Bond order of s-valent chains and rings

Neighbouring atoms of an infinite s-valent chain with N electrons per site have the bond order Θ = (2/π) sin(πN/2). In a ring of n sites holding 4m + 2 electrons they have Θ = 2 sin[(2m + 1)π/n]/[n sin(π/n)]. The comments below supply the premises and the steps behind these two statements.

1. At “s-valent”: what is assumed

(a) Identical atoms j = 0, 1, …, n − 1 are held at equal spacing d on a closed ring, with site n identified with site 0. We require n ≥ 3, so that each atom has two distinct neighbours and the ring has n bonds. The infinite chain is the limit n → ∞ at fixed N.

(b) Each atom carries one real s orbital |j⟩, and these orbitals are orthonormal.

(c) The Hamiltonian H has a constant on-site energy ε and a hopping integral β < 0 between nearest neighbours, which depends on d and not on the bond angle. All its other elements are zero.

(d) The electrons are independent and at zero temperature, and each level takes up to two of opposite spin. Their total number is nN, with 0 ≤ N ≤ 2.

These four premises set the range of validity of what follows.

2. At “bond order”: the definition and its factors of two

Let level a have normalised coefficients cⱼ(a) and an occupation f(a) between 0 and 2. The spin-summed density matrix and the bond order are

Pᵢⱼ = Σₐ f(a) cᵢ(a) cⱼ(a)*,   Θᵢⱼ = Re Pᵢⱼ.   (1)

To see what Θᵢⱼ counts, form the bonding and antibonding orbitals |±⟩ = (|i⟩ ± |j⟩)/√2. Their populations are

N± = ⟨±|P|±⟩ = (Pᵢᵢ + Pⱼⱼ)/2 ± Θᵢⱼ.

Subtraction gives Θᵢⱼ = (N₊ − N₋)/2. A dimer with two electrons in its bonding orbital therefore has bond order 1.

The sum of the occupied level energies, the band energy, is the trace of PH. By premise (c) it is

E(band) = nNε + 2β Σ Θᵢⱼ,   (2)

where the sum counts each bond once. Spin is already inside P. The factor 2 in (2) arises because each bond appears twice in the trace, as Pᵢⱼβ and as Pⱼᵢβ.

3. At “4m + 2”: where the count comes from

The eigenvalue equation at site j reads

εcⱼ + β(cⱼ₋₁ + cⱼ₊₁) = Ecⱼ.

Insert cⱼ = exp(ikj)/√n, where the i in the exponential is the imaginary unit and k is the dimensionless phase advance per bond. The two neighbours add up to 2 cos k times cⱼ, so

E(k) = ε + 2β cos k.

Closing the ring requires exp(ikn) = 1, hence k = 2πl/n with integer l. The range −n/2 < l ≤ n/2 gives n orthonormal states, a complete set.

Because β is negative, the energy rises with |l|. The lowest level, l = 0, is single. Above it come degenerate pairs ±l, and for even n a single level l = n/2 lies at the top. Filling l = −m, …, m, with m ≥ 0 and 2m + 1 ≤ n, takes 2(2m + 1) = 4m + 2 electrons and leaves no degenerate pair partly filled. This is a closed shell.

4. At the ring formula: doing the sum

For neighbouring sites the product cⱼ₊₁cⱼ* equals exp(ik)/n, whatever j is. By (1), each electron in level k thus adds (cos k)/n to the order of every bond. With the abbreviation x = π/n, the closed shell has

Θ = (2/n) Σ cos(2lx),   l = −m, …, m,

where this factor 2 is the spin. Multiply each term by 2 sin x and use

2 sin x cos(2lx) = sin[(2l + 1)x] − sin[(2l − 1)x].

Successive terms cancel in the sum. The two ends leave sin[(2m + 1)x] − sin[−(2m + 1)x] = 2 sin[(2m + 1)x]. Since sin x is not zero for n ≥ 3, we may divide by 2 sin x again:

Θ = 2 sin[(2m + 1)π/n]/[n sin(π/n)].   (3)

For n = 6 and m = 1 the occupied phases are 0 and ±π/3. The direct sum is (2/6)(1 + 1/2 + 1/2) = 2/3, and (3) gives 2/(6 × 1/2) = 2/3 as well. For a full band, 2m + 1 = n, the numerator is 2 sin π and the bond order vanishes.

5. At the chain formula: from sum to integral

The allowed phases are 2π/n apart, so as n → ∞ the Riemann sum (1/n)Σ becomes ∫dk/(2π). A partly filled pair contributes at most 4/n to either N or Θ and drops out in the limit. The occupied states fill the interval from −k₀ to k₀, where k₀ is the Fermi phase. Integrating over this interval, with two spins, gives

N = (1/π) ∫ dk = 2k₀/π,

Θ∞ = (1/π) ∫ cos k dk = (2/π) sin k₀.

The first relation fixes k₀ = πN/2, and the second becomes

Θ∞ = (2/π) sin(πN/2).   (4)

Its slope is dΘ∞/dN = cos(πN/2) = cos k₀. Added electrons therefore raise the bond order while N < 1 and lower it once N > 1. The maximum is 2/π, at half filling, N = 1. Equation (4) is unchanged under N → 2 − N, so equal concentrations of electrons in an empty band and of holes in a full band give the same bond order.

6. The limit 2/π: which limit, and how fast

A closed shell has N = (4m + 2)/n, so the angle (2m + 1)π/n in (3) equals πN/2. The ring formula then factorises:

Θ = Θ∞(N) · x/sin x,   x = π/n.   (5)

The first factor contains the filling and the second the size. Since sin x < x, a closed-shell ring with 0 < N < 2 has a larger bond order than the chain of the same N. The expansion x/sin x = 1 + x²/6 + … gives a leading relative excess of π²/(6n²).

Half filling means n = 4m + 2, that is n = 6, 10, 14, …, and along this series Θ = 2/[n sin(π/n)] tends to 2/π. Here m grows with n. If m were held fixed instead, N would go to zero, and Θ with it.

7. Open shells: what two more electrons do

Take 4m + 4 electrons, with 2m + 2 < n, and put one into each of the levels k = ±κ, where κ = (2m + 2)x. They add (2/n) cos κ to (3). Now (2m + 1)x = κ − x, and

sin(κ − x)/sin x + cos κ = sin κ cot x.

For this electron count κ = πN/2, so

Θ = Θ∞(N) · x cot x.   (6)

Since tan x > x for 0 < x < π/2, this ring lies below the chain. The expansion x cot x = 1 − x²/3 + … gives a leading relative deficit of π²/(3n²). By (2), with β < 0, a ring with 4m + 2 electrons in a partly filled band has a lower band energy per atom than the chain of equal N, and a ring with 4m + 4 electrons has a higher one. This is Hückel's rule within the model.

The two electrons may equally well share the standing wave √(2/n) cos(κj + φ), which has the same energy for any phase φ. Their contribution to the bond from j to j + 1 is then

(2/n){cos κ + cos[(2j + 1)κ + 2φ]}.

The second term sums to zero around the ring, because 0 < κ < π. Individual bond orders in an open shell thus depend on how the pair is occupied, while their mean, tied to the energy by (2), is still (6). For four electrons on four sites, φ = −π/4 gives the bond orders 1, 0, 1, 0, with mean 1/2.

8. A sum rule

In a closed shell every occupation is 0 or 2, so P² = 2P. The matrix is real because k and −k are equally occupied, and its diagonal elements equal N. A diagonal element of P² = 2P therefore reads

Σ Θᵢⱼ² = N(2 − N),   summed over all j ≠ i.   (7)

The two neighbours contribute 2Θ², and no term is negative. At half filling this gives Θ ≤ 1/√2. The second moment of the local density of states is μ₂ = ⟨i|(H − ε)²|i⟩ = 2β², so the bound can be written |β|/√μ₂.

The chain falls short of this second-moment value because more distant sites take part in (7). For sites r bonds apart, cos k in comment 5 is replaced by cos(kr), and

Θ∞(r) = 2 sin(πNr/2)/(πr).

At N = 1 this vanishes for even r. The odd r, counted on both sides, give (8/π²)(1 + 1/3² + 1/5² + …) = 1, as (7) demands. The nearest neighbours supply the fraction 8/π² = 0.811 of that sum.

9. Energy and force

There is one bond per atom, so by (2) the bond energy per atom, measured from Nε, is

U = 2β(d)Θ.   (8)

The size of β appears in none of (3) to (6), because scaling β changes neither the eigenvectors nor the order of the levels. A uniform stretch thus leaves Θ unchanged. The mean attractive force per bond that the band energy contributes is dU/dd = 2Θ dβ/dd. For a power law β ∝ d⁻ᵖ this equals −pU/d.

10. A numerical illustration: the s band of a monatomic gold chain

Represent the chain by a model with an assumed filling N = 1, an assumed spacing d = 2.5 Å, an assumed hopping integral β = −2 eV and an assumed exponent p = 4. The results are those of this model.

Equation (4) gives Θ∞ = 0.637, against the bound 1/√2 = 0.707. Equation (8) gives U = −2.55 eV per atom, and the attractive force is 4.07 eV/Å.

Now close n atoms of the same chain into a ring at the same spacing, and let δ = Θ/Θ∞ − 1. The closed shells follow from (5):

n = 6:  Θ = 0.6667,  U = -2.667 eV,  δ = 4.72 %
n = 10:  Θ = 0.6472,  U = -2.589 eV,  δ = 1.66 %
n = 14:  Θ = 0.6420,  U = -2.568 eV,  δ = 0.84 %

The mean values for the open shells with n = 4m + 4 follow from (6):

n = 4:  Θ = 0.5000,  U = -2.000 eV,  δ = -21.46 %
n = 8:  Θ = 0.6036,  U = -2.414 eV,  δ = -5.19 %
n = 12:  Θ = 0.6220,  U = -2.488 eV,  δ = -2.30 %
n = 16:  Θ = 0.6284,  U = -2.514 eV,  δ = -1.29 %
n = 20:  Θ = 0.6314,  U = -2.526 eV,  δ = -0.82 %

The two series approach 2/π from opposite sides. The mean bond order and the bond energy per atom first come within 1 % of the chain values at n = 14 in the series n = 4m + 2 and at n = 20 in the series n = 4m + 4.

The closed shells lie above the chain value and the open shells below it, and at large n the deficit is about twice the excess, π²/(3n²) against π²/(6n²) in relative terms. The figure shows the mean bond order against the ring size at the fixed filling N = 1. The curves are (5) and (6) with n treated as continuous, and the points mark the rings of each series.

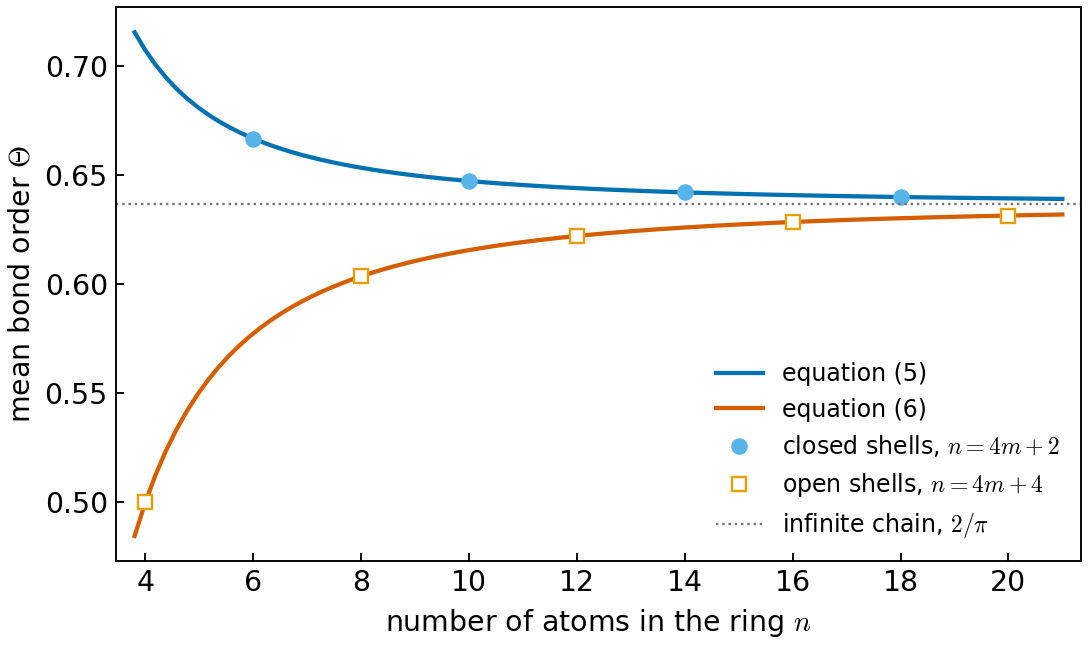

